\section*{Temperature limit for a selective chamber clean}

\textbf{Problem.} Atomic fluorine removes a silicon deposit (solid 1) from a quartz liner (solid 2). The deposit thickness varies over the liner from $d_{\min}=400\ \mathrm{nm}$ to $d_{\max}=500\ \mathrm{nm}$. The clean stops when the thickest deposit is gone, and the liner may lose at most $L_{\max}=4\ \mathrm{nm}$ anywhere.

Both solids recede along the surface normal at rates of the same order $m$ in the fluorine concentration $n$,
\begin{equation}
r_i=A_i n^m e^{-E_i/(kT)},\qquad i=1,2,
\end{equation}
where $k$ is the Boltzmann constant and $E_i$ is an energy per particle. The concentration $n$ is the same at both surfaces and at all temperatures compared, $A_i$ does not depend on temperature, and $T$ is uniform and constant during a clean. The model uses the assumed parameters $A_1n^m=100\ \mathrm{nm/s}$, $A_2n^m=20\ \mathrm{nm/s}$, $E_1=110\ \mathrm{meV}$ and $E_2=160\ \mathrm{meV}$.

Find the highest permitted temperature and the shortest permitted cleaning time. Compare the result with cleans at $330\ \mathrm{K}$ and $400\ \mathrm{K}$.

\textbf{Solution.} \emph{Required selectivity.} The liner is first exposed at time $d_{\min}/r_1$, and the clean ends at $t=d_{\max}/r_1$. The largest liner loss is therefore
\begin{equation}
L=r_2\,\frac{d_{\max}-d_{\min}}{r_1}=\frac{d_{\max}-d_{\min}}{S},\qquad S=\frac{r_1}{r_2}.
\end{equation}
The condition $L\le L_{\max}$ becomes $S\ge S_0$ with
\begin{equation}
S_0=\frac{d_{\max}-d_{\min}}{L_{\max}}
=\frac{100\ \mathrm{nm}}{4\ \mathrm{nm}}=25.
\end{equation}

\emph{Temperature dependence.} The factor $n^m$ cancels in the ratio of the rates:
\begin{equation}
S(T)=\frac{A_1}{A_2}\exp\!\left(\frac{E_2-E_1}{kT}\right),\qquad
\frac{d\ln S}{dT}=-\frac{E_2-E_1}{kT^2}.
\end{equation}
Setting $S(T_0)=S_0$ and taking the logarithm gives, for $E_2\ne E_1$ and $S_0\ne A_1/A_2$,
\begin{equation}
kT_0=\frac{E_2-E_1}{\ln(S_0A_2/A_1)}.
\end{equation}
This is a temperature if the right-hand side is positive. Here $E_2>E_1$, so $S$ falls with temperature towards $A_1/A_2=5$. Since $S_0$ lies above this limit, $T_0$ exists, and the liner condition holds for $T\le T_0$.

\emph{Numbers.} Insertion gives
\begin{equation}
kT_0=\frac{50\ \mathrm{meV}}{\ln 5}
=31.1\ \mathrm{meV},\qquad
T_0=360.5\ \mathrm{K}.
\end{equation}
Because $E_1>0$, $r_1$ rises with temperature and the cleaning time $t=d_{\max}/r_1$ falls. The shortest permitted clean therefore runs at $T_0$:
\begin{equation}
t_0=\frac{d_{\max}}{r_1(T_0)}
=\frac{500\ \mathrm{nm}}{2.90\ \mathrm{nm/s}}
=172\ \mathrm{s}.
\end{equation}

The same formulas give the comparison:
\begin{center}
\begin{tabular}{ccccc}
\hline
$T$ (K) & $r_1$ (nm/s) & $S$ & $L$ (nm) & $t$ (s)\\
\hline
$330$ & $2.09$ & $29.0$ & $3.45$ & $239$\\
$360.5$ & $2.90$ & $25$ & $4$ & $172$\\
$400$ & $4.11$ & $21.3$ & $4.69$ & $122$\\
\hline
\end{tabular}
\end{center}
The cooler clean meets the liner limit but takes longer than $t_0$. The hotter clean is faster but exceeds the permitted loss. For this model, the answer is $T_0=360.5\ \mathrm{K}$ and $t_0=172\ \mathrm{s}$.

Temperature $T$ is varied in the plot of the largest liner loss $L$, with $d_{\min}=400\ \mathrm{nm}$, $d_{\max}=500\ \mathrm{nm}$ and the assumed rate parameters held fixed. The loss rises with temperature and reaches $L_{\max}=4\ \mathrm{nm}$ at $T_0$, so the permitted cleans lie at and to the left of this crossing.

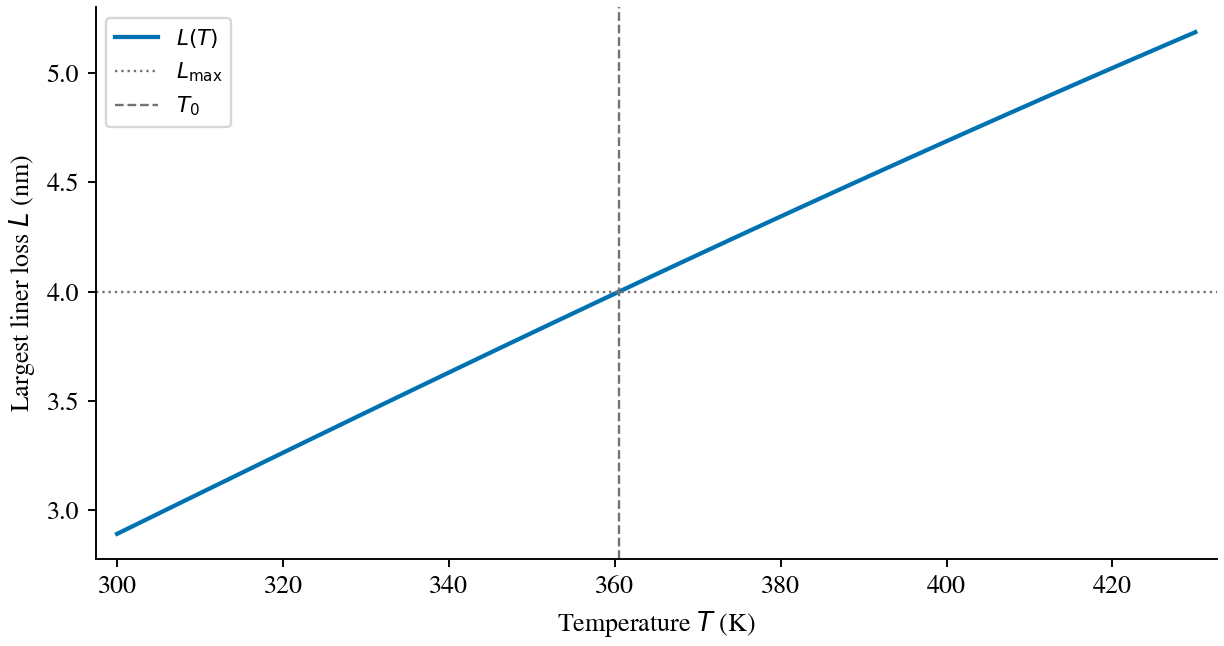

